\section*{Sensitivity of the transition-state rate constant to barrier and frequency errors}

\subsection*{Premises and conventions}

I want the change in the rate constant of conventional transition-state theory (TST) that follows from given errors in the barrier height, the vibrational frequencies and the moments of inertia. I take an elementary reaction of two distinct species, $\mathrm{A}+\mathrm{B}\to$ products, at temperature $T$, and write $\beta=1/(k_{\mathrm B}T)$. With number densities $c_{\mathrm A}$ and $c_{\mathrm B}$, the number of reactive events per unit volume and time is $k\,c_{\mathrm A}c_{\mathrm B}$, which defines $k$. The mark $\ddagger$ denotes the transition state, and R denotes the two reactants together. My premises are these.

\begin{enumerate}
\item The reactants form a dilute ideal gas in thermal equilibrium. The nuclei move on a single potential energy surface, on which one first-order saddle point separates reactants from products.
\item The dividing surface passes through the saddle point, normal to its unstable mode. Motion along this mode is classical and separable from the rest. States that cross toward products are populated in equilibrium with the reactants, and each such crossing counts as one reactive event. Recrossing and tunnelling are thereby excluded.
\item The energy of each reactant and of the transition state is a sum of translational, rotational, vibrational and electronic parts. Translation and rigid rotation are classical. The stable vibrations are quantum harmonic oscillators with positive frequencies. The electronic partition function is a constant degeneracy $g$.
\item The errors change the barrier, the frequencies and the moments of inertia. They leave unchanged the temperature, the masses, the degeneracies, the symmetry numbers and the number of rotations and vibrations of each species, so that a linear structure stays linear.
\end{enumerate}

By $V$ I mean the classical barrier: the potential energy at the saddle point minus that of the separated reactants at their minima, without zero-point energy. To match this choice I measure the vibrational levels of each species from the potential energy at its own stationary point. For a mode of frequency $\nu$, or wavenumber $\tilde\nu=\nu/c$, I define
\begin{equation}
u=\beta h\nu=\beta hc\tilde\nu .
\label{eq:u}
\end{equation}

A species of $N$ atoms has $n$ rotational degrees of freedom, with $n=0$ for an atom, $n=2$ for a linear structure and $n=3$ otherwise. A reactant then has $3N-3-n$ vibrations. The transition state has $3N-4-n$ stable vibrations, because its unstable mode is treated separately. In every sum or product below, a degenerate vibration appears as many times as its degeneracy, and the moment of inertia of a linear structure appears twice, once for each rotational degree of freedom.

\subsection*{The rate constant}

Let $s$ be the coordinate along the unstable mode, $p$ its momentum and $\mu$ its mass. Let $Q_{\mathrm A}$, $Q_{\mathrm B}$ and $Q^\ddagger$ be partition functions per unit volume, with the unstable mode left out of $Q^\ddagger$. A phase-space cell $ds\,dp$ holds $ds\,dp/h$ states. By premises 1 and 2, the number density of complexes in such a cell at the dividing surface is, for $p>0$,
\begin{equation}
dc^\ddagger=c_{\mathrm A}c_{\mathrm B}\,\frac{Q^\ddagger}{Q_{\mathrm A}Q_{\mathrm B}}\,e^{-\beta V}\,e^{-\beta p^2/2\mu}\,\frac{ds\,dp}{h}.
\label{eq:density}
\end{equation}
These complexes move with velocity $p/\mu$, so their flux through the surface is $(p/\mu)\,dc^\ddagger/ds$. I add the contributions of all forward momenta, substituting $x=\beta p^2/2\mu$:
\begin{equation}
\frac1h\int_0^\infty\frac{p}{\mu}\,e^{-\beta p^2/2\mu}\,dp=\frac{1}{\beta h}\int_0^\infty e^{-x}\,dx=\frac{k_{\mathrm B}T}{h}.
\label{eq:flux}
\end{equation}
By premise 2 the total flux equals $k\,c_{\mathrm A}c_{\mathrm B}$, and therefore
\begin{equation}
k=\frac{k_{\mathrm B}T}{h}\,\frac{Q^\ddagger}{Q_{\mathrm A}Q_{\mathrm B}}\,e^{-\beta V}.
\label{eq:tst}
\end{equation}
The mass $\mu$ has cancelled, and the curvature of the potential along $s$ has not entered. Under my premises an error in the imaginary frequency of the saddle point thus leaves $k$ unchanged.

\subsection*{The partition functions}

Since the energies add by premise 3, the partition function of a species of mass $M$ is a product,
\begin{equation}
Q=g\left(\frac{2\pi M}{\beta h^2}\right)^{3/2}q_{\mathrm{rot}}\prod_i q_{\mathrm{vib}}(u_i).
\label{eq:factor}
\end{equation}
The electronic and translational factors are fixed by premise 4, which leaves me the vibrations and rotations to work out.

An oscillator has the levels $(v+\tfrac12)h\nu$, with $v=0,1,2,\dots$, above its potential minimum. The sum over them is a geometric series of ratio $e^{-u}<1$:
\begin{equation}
q_{\mathrm{vib}}(u)=\sum_{v=0}^\infty e^{-(v+1/2)u}=\frac{e^{-u/2}}{1-e^{-u}}=\frac{1}{2\sinh(u/2)}.
\label{eq:qvib}
\end{equation}

A linear rotor with moment of inertia $I$ has the energy $(p_\theta^2+p_\phi^2/\sin^2\theta)/2I$ in polar angles $\theta$ and $\phi$. The Gaussian integral of its Boltzmann factor over $p_\theta$ gives $(2\pi I/\beta)^{1/2}$, and that over $p_\phi$ gives the same factor times $\sin\theta$. Dividing by $h^2$ and by the symmetry number $\sigma$, which counts indistinguishable orientations, I get
\begin{equation}
q_{\mathrm{rot}}=\frac{1}{\sigma h^2}\,\frac{2\pi I}{\beta}\int_0^{2\pi}d\phi\int_0^\pi\sin\theta\,d\theta=\frac{8\pi^2I}{\sigma\beta h^2}.
\label{eq:qlin}
\end{equation}

A nonlinear rotor has the energy $\sum_a L_a^2/2I_a$, where $L_a$ is the angular momentum about the principal axis $a$. Changing from the momenta conjugate to the Euler angles to the three $L_a$ brings the Jacobian $\sin\theta$, so the integral over orientations gives $8\pi^2$. Each $L_a$ gives a Gaussian factor $(2\pi I_a/\beta)^{1/2}$, and the divisor is now $\sigma h^3$. Both kinds of rotor are then covered by
\begin{equation}
q_{\mathrm{rot}}=\frac{\Omega}{\sigma}\prod_{a=1}^{n}\left(\frac{2\pi I_a}{\beta h^2}\right)^{1/2},
\label{eq:qrot}
\end{equation}
with $\Omega=4\pi$ for $n=2$ and $\Omega=8\pi^2$ for $n=3$. For an atom I set $q_{\mathrm{rot}}=1$. Each rotational degree of freedom thus supplies one factor $I_a^{1/2}$.

\subsection*{The differential of $\ln k$}

I insert \eqref{eq:factor}, \eqref{eq:qvib} and \eqref{eq:qrot} into \eqref{eq:tst} and take the logarithm, with $k$ and the moments expressed in fixed units. Collecting in $C$ everything that premise 4 holds constant, I have
\begin{equation}
\begin{split}
\ln k={}&C-\beta V-\sum_{i\in\ddagger}\ln\left[2\sinh\frac{u_i}{2}\right]+\sum_{j\in\mathrm R}\ln\left[2\sinh\frac{u_j}{2}\right]\\
&+\frac12\sum_{a\in\ddagger}\ln I_a-\frac12\sum_{b\in\mathrm R}\ln I_b .
\end{split}
\label{eq:lnk}
\end{equation}
The transition-state vibrations carry a minus sign because the hyperbolic sine stands in the denominator of $Q^\ddagger$. The transition-state moments carry a plus sign because they stand in its numerator. The reactant terms have the opposite signs, since $Q_{\mathrm A}Q_{\mathrm B}$ divides $Q^\ddagger$.

At fixed temperature, \eqref{eq:u} gives $du=u\,d\ln\nu$. The chain rule then yields
\begin{equation}
d\ln\left[2\sinh\frac u2\right]=\frac12\coth\frac u2\,du=S(u)\,d\ln\nu,\qquad S(u)\equiv\frac u2\coth\frac u2 .
\label{eq:S}
\end{equation}
I call $S$ the sensitivity of the mode. Differentiating \eqref{eq:lnk} term by term, I obtain the result I was after:
\begin{equation}
\boxed{\begin{aligned}
d\ln k={}&-\frac{dV}{k_{\mathrm B}T}-\sum_{i\in\ddagger}\frac{u_i}{2}\coth\frac{u_i}{2}\,d\ln\nu_i+\sum_{j\in\mathrm R}\frac{u_j}{2}\coth\frac{u_j}{2}\,d\ln\nu_j\\
&+\frac12\sum_{a\in\ddagger}d\ln I_a-\frac12\sum_{b\in\mathrm R}d\ln I_b .
\end{aligned}}
\label{eq:main}
\end{equation}
It holds under premises 1 to 4. As a total differential it applies both to independent errors and to errors that are tied together by one change in the potential energy surface.

Each coefficient in \eqref{eq:main} keeps its sign for all positive frequencies and moments. The rate constant therefore falls when the barrier rises, when a transition-state mode stiffens or when a transition-state moment shrinks. It rises when a reactant mode stiffens or a reactant moment shrinks.

\subsection*{Soft and stiff modes}

Using $\coth(u/2)=1+2/(e^u-1)$, I split the sensitivity into two parts:
\begin{equation}
S(u)=\frac u2+S_0(u),\qquad S_0(u)=\frac{u}{e^u-1}.
\label{eq:split}
\end{equation}
The mean energy of the oscillator is $\langle E\rangle=-\partial\ln q_{\mathrm{vib}}/\partial\beta$. Because $q_{\mathrm{vib}}$ depends on $\beta$ and $\nu$ through their product, differentiating with respect to $\ln\beta$ is the same as differentiating with respect to $\ln\nu$, and so $S=\beta\langle E\rangle$. The sensitivity is the mean energy of the mode in units of $k_{\mathrm B}T$, with $u/2$ the zero-point part and $S_0$ the thermal part.

For a soft mode I expand $x\coth x=1+x^2/3+O(x^4)$ at $x=u/2$. For a stiff mode I use the fact that $S_0$ tends to zero as $u$ grows. The two limits are
\begin{equation}
S=1+\frac{u^2}{12}+O(u^4)\quad(u\to0),\qquad S-\frac u2\to0\quad(u\to\infty).
\label{eq:limits}
\end{equation}
In the soft limit the sensitivity is 1, so a small relative error in the frequency produces a relative error of the same magnitude in $k$. In the stiff limit $S\,d\ln\nu$ becomes $\beta\,d(h\nu/2)$, so the error acts like a barrier error equal to the change in zero-point energy for a transition-state mode, and to minus that change for a reactant mode.

Between the limits I need the slope of $S$. Differentiating \eqref{eq:S} and \eqref{eq:split} gives
\begin{equation}
\frac{dS}{du}=\frac{\sinh u-u}{4\sinh^2(u/2)},\qquad \frac{dS_0}{du}=\frac{e^u\,(1-e^{-u}-u)}{(e^u-1)^2}.
\label{eq:slopes}
\end{equation}
For $u>0$ the first expression is positive because $\sinh u>u$, and the second is negative because $1-e^{-u}<u$. Since $dS/du=\tfrac12+dS_0/du$, it follows that
\begin{equation}
0<\frac{dS}{du}<\frac12 .
\label{eq:slopebound}
\end{equation}
Thus $S$ rises from 1 while $S_0$ falls from 1 toward zero, and $S$ lies between $\max(1,u/2)$ and $1+u/2$.

The sensitivity leaves its soft-mode value 1 with zero slope and bends over to the stiff-mode line $u/2$ as the thermal part dies away. The figure shows this with $S$ and $S_0$ from \eqref{eq:split} plotted against $u$, together with the two bounds on $S$. The lower bound joins the two limiting forms, and $S$ lies farthest above it where they meet, at $u=2$.

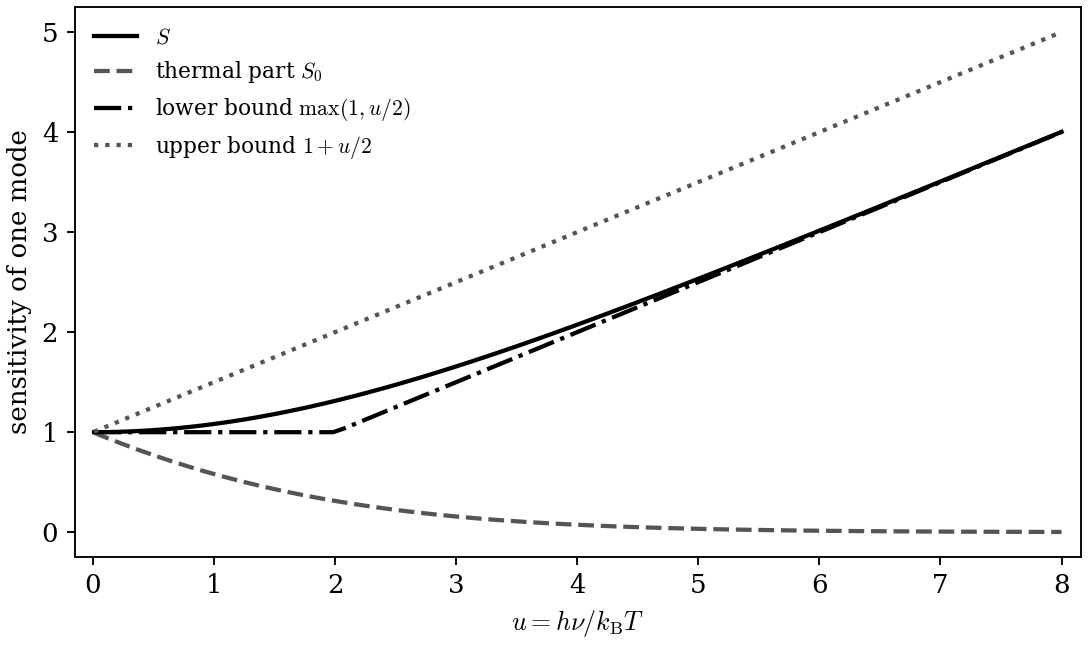

The ranking of the modes depends on how I state the error. For equal relative errors the stiffer mode matters more, because $S$ increases with $u$. For equal absolute errors I write
\begin{equation}
S\,d\ln\nu=\frac{\beta h}{2}\coth\frac u2\,d\nu ,
\label{eq:absolute}
\end{equation}
and the softer mode matters more, because $\coth(u/2)$ decreases with $u$.

\subsection*{The barrier with zero-point energy included}

I can also take as the independent variable the zero-point-corrected barrier
\begin{equation}
V_0=V+\frac h2\sum_{i\in\ddagger}\nu_i-\frac h2\sum_{j\in\mathrm R}\nu_j .
\label{eq:V0}
\end{equation}
Its differential, multiplied by $\beta$ and rearranged, reads
\begin{equation}
-\beta\,dV=-\beta\,dV_0+\sum_{i\in\ddagger}\frac{u_i}{2}\,d\ln\nu_i-\sum_{j\in\mathrm R}\frac{u_j}{2}\,d\ln\nu_j .
\label{eq:dV0}
\end{equation}
When I substitute this into \eqref{eq:main}, the zero-point part of each $S$ cancels by \eqref{eq:split}, leaving
\begin{equation}
\begin{split}
d\ln k={}&-\beta\,dV_0-\sum_{i\in\ddagger}S_0(u_i)\,d\ln\nu_i+\sum_{j\in\mathrm R}S_0(u_j)\,d\ln\nu_j\\
&+\frac12\sum_{a\in\ddagger}d\ln I_a-\frac12\sum_{b\in\mathrm R}d\ln I_b .
\end{split}
\label{eq:mainV0}
\end{equation}
At fixed $V_0$ the sensitivity still tends to 1 for a soft mode, but it tends to zero for a stiff one. The stiff-mode value $u/2$ therefore belongs to the convention of fixed classical barrier. Pairing $S$ with an error in $V_0$ would count the zero-point error twice.

\subsection*{Finite errors}

Let primes mark a second set of parameters, and let $\Delta$ denote the primed value minus the unprimed one. Subtracting \eqref{eq:lnk} for the two sets removes $C$:
\begin{equation}
\begin{split}
\Delta\ln k={}&-\beta\,\Delta V-\sum_{i\in\ddagger}\ln\frac{\sinh(u_i'/2)}{\sinh(u_i/2)}+\sum_{j\in\mathrm R}\ln\frac{\sinh(u_j'/2)}{\sinh(u_j/2)}\\
&+\frac12\sum_{a\in\ddagger}\Delta\ln I_a-\frac12\sum_{b\in\mathrm R}\Delta\ln I_b .
\end{split}
\label{eq:finite}
\end{equation}
The barrier and inertia terms have the same form as in \eqref{eq:main}, whatever the size of the errors. A barrier error alone changes $k$ by the factor $e^{-\beta\Delta V}$, which depends on the absolute error and is independent of the barrier height. An error of 1 kcal/mol at 298 K thus amounts to a factor of 5.4.

For the frequency terms I put $y=\Delta\ln\nu$ and $f(y)=\ln\sinh(ue^y/2)$. By \eqref{eq:S}, the first derivative of $f$ is $S(w)$ with $w=ue^y$. The second derivative is then $w\,dS/dw$, which lies between $0$ and $w/2$ by \eqref{eq:slopebound}. Between the two parameter sets $w$ does not exceed $\max(u,u')$, so Taylor's theorem with the Lagrange remainder gives
\begin{equation}
0\le f(y)-f(0)-S(u)\,y\le\frac14\max(u,u')\,y^2 .
\label{eq:taylor}
\end{equation}
Let $(\Delta\ln k)_{\mathrm{lin}}$ be the right side of \eqref{eq:main} with each $d$ replaced by $\Delta$. Adding the remainders over the modes of the transition state and the reactants, I find
\begin{equation}
\left|\Delta\ln k-(\Delta\ln k)_{\mathrm{lin}}\right|\le\frac14\sum_{\text{modes}}\max(u,u')\,(\Delta\ln\nu)^2 .
\label{eq:remainder}
\end{equation}

\subsection*{Bounded and correlated errors}

Suppose I know bounds $|\Delta V|\le\delta$, $|\Delta\ln\nu|\le\varepsilon$ for each mode and $|\Delta\ln I|\le\eta$ for each rotation, where $\varepsilon$ and $\eta$ may differ from term to term. The triangle inequality applied to \eqref{eq:main} gives
\begin{equation}
\left|(\Delta\ln k)_{\mathrm{lin}}\right|\le W\equiv\beta\delta+\sum_{\text{modes}}S(u)\,\varepsilon+\frac12\sum_{\text{rotations}}\eta .
\label{eq:budget}
\end{equation}
The bound is reached when every error is at its limit and all push $k$ in the same direction. Because $k$ is monotonic in each parameter, the same two corners of the error range also give the extremes of the finite change \eqref{eq:finite}.

If instead all frequencies are multiplied by one common factor $\lambda$, at fixed $V$ and fixed moments, then $d\ln\nu=d\ln\lambda$ for every mode and
\begin{equation}
\frac{d\ln k}{d\ln\lambda}=\sum_{j\in\mathrm R}S(u_j)-\sum_{i\in\ddagger}S(u_i).
\label{eq:common}
\end{equation}
A mode that has the same frequency in the reactants and at the saddle point drops out of this difference.

To turn errors in bond lengths into errors in the moment of a linear structure, I place masses $m_i$ at positions $z_i$ on the axis, with centre of mass $z_{\mathrm c}$:
\begin{equation}
I=\sum_i m_i(z_i-z_{\mathrm c})^2=\frac1M\sum_{i<j}m_im_j(z_i-z_j)^2 .
\label{eq:inertia}
\end{equation}
The two forms agree because each expands to $\sum_i m_iz_i^2-(\sum_i m_iz_i)^2/M$. Each distance in the second form is a sum of bond lengths $r$, and all coefficients are positive. Hence $|\Delta\ln r|\le\varepsilon_r$ for every bond implies $|\Delta\ln I|\le2\varepsilon_r$, with equality when all bonds stretch or shrink together by the full amount.

\subsection*{Numerical illustration: F + H$_2$}

I take $\mathrm{F}+\mathrm{H_2}\to\mathrm{HF}+\mathrm{H}$ at 300 K, with barrier estimates from 1.3 to 2.0 kcal/mol, which I read as values of the classical barrier $V$. For energies per mole, $\beta V$ stands for $V/(N_{\mathrm A}k_{\mathrm B}T)$, and here $N_{\mathrm A}k_{\mathrm B}T=0.596$ kcal/mol. By \eqref{eq:finite}, with the other parameters fixed, the lowest barrier gives a rate constant 3.24 times that of the highest. I use the midpoint, 1.65 kcal/mol, as my reference. The half-width is $\delta=0.35$ kcal/mol, which corresponds to a factor of 1.80 in either direction.

For the other terms I use a model with a collinear saddle point F--H--H. Its frequencies, lengths and error bounds are assumed, and the results that rest on them are the model's. I assume a reactant stretch of 4400 cm$^{-1}$ and a reactant bond length of 0.75 \AA. At the saddle point I assume a stable stretch of 3700 cm$^{-1}$, a doubly degenerate bend of 300 cm$^{-1}$, an F--H distance of 1.55 \AA\ and an H--H distance of 0.78 \AA. The stretch and the two bends make up the $3N-4-n=3$ stable modes.

With masses of 1.008 amu for H and 18.998 amu for F, \eqref{eq:inertia} gives $I_{\mathrm{H_2}}=0.283$ amu\,\AA$^2$ and $I^\ddagger=7.17$ amu\,\AA$^2$. Equations \eqref{eq:u}, \eqref{eq:S} and \eqref{eq:split} give the following values.

\begin{center}
\begin{tabular}{lccc}
\hline
Mode & $u$ & $S$ & $S_0$\\
\hline
H$_2$ stretch, $\nu_{\mathrm{H_2}}$ & 21.10 & 10.551 & 0\\
Saddle-point stretch, $\nu_{\mathrm s}$ & 17.74 & 8.872 & 0\\
Each bend, $\nu_{\mathrm b}$ & 1.44 & 1.167 & 0.447\\
\hline
\end{tabular}
\end{center}

The F atom has neither vibrations nor rotations. Each linear structure has two equal moments, so the two halves in its inertia term add to 1. Counting both bends, I find that \eqref{eq:main} becomes
\begin{equation}
\begin{split}
d\ln k={}&-1.68\,\frac{dV}{\mathrm{kcal/mol}}+10.55\,d\ln\nu_{\mathrm{H_2}}-8.87\,d\ln\nu_{\mathrm s}\\
&-2.33\,d\ln\nu_{\mathrm b}+d\ln I^\ddagger-d\ln I_{\mathrm{H_2}} .
\end{split}
\label{eq:model}
\end{equation}
A given relative error weighs 9.04 times as much in the H$_2$ stretch as in one bend. By \eqref{eq:absolute}, a given absolute error weighs 1.62 times as much in one bend as in the H$_2$ stretch. For a common scale error, \eqref{eq:common} gives the coefficient $-0.66$, whereas the magnitudes of the three frequency coefficients add up to 21.76.

For the error budget I assume $\varepsilon=0.02$ for each stretch, $\varepsilon=0.2$ for the bends and $\varepsilon_r=0.02$ for each bond length, so that $\eta=0.04$. The terms of \eqref{eq:budget} are then as follows.

\begin{center}
\begin{tabular}{lc}
\hline
Source of error & Contribution to $W$\\
\hline
Classical barrier & 0.587\\
H$_2$ stretch & 0.211\\
Saddle-point stretch & 0.177\\
Both bends & 0.467\\
Moments of both structures & 0.080\\
\hline
Total & 1.522\\
\hline
\end{tabular}
\end{center}

The barrier is the largest single entry, but the frequency entries together, 0.855, exceed it. If the same half-width $\delta$ bounded $V_0$ instead of $V$, \eqref{eq:mainV0} would reduce the frequency total to 0.179, below the barrier entry.

Returning to bounds on $V$, I evaluate \eqref{eq:finite} at the two extreme corners and get $\Delta\ln k=-1.537$ and $\Delta\ln k=1.511$. These differ from the linear estimates $-W$ and $+W$ by 0.014 and 0.011 in magnitude. Both differences lie within the bound of 0.039 that \eqref{eq:remainder} gives with $\max(u,u')\le ue^{\varepsilon}$. The barrier range alone thus confines the TST rate constant to between 0.556 and 1.80 times its reference value, and the model's frequency and geometry errors widen this interval to between 0.215 and 4.53 times that value.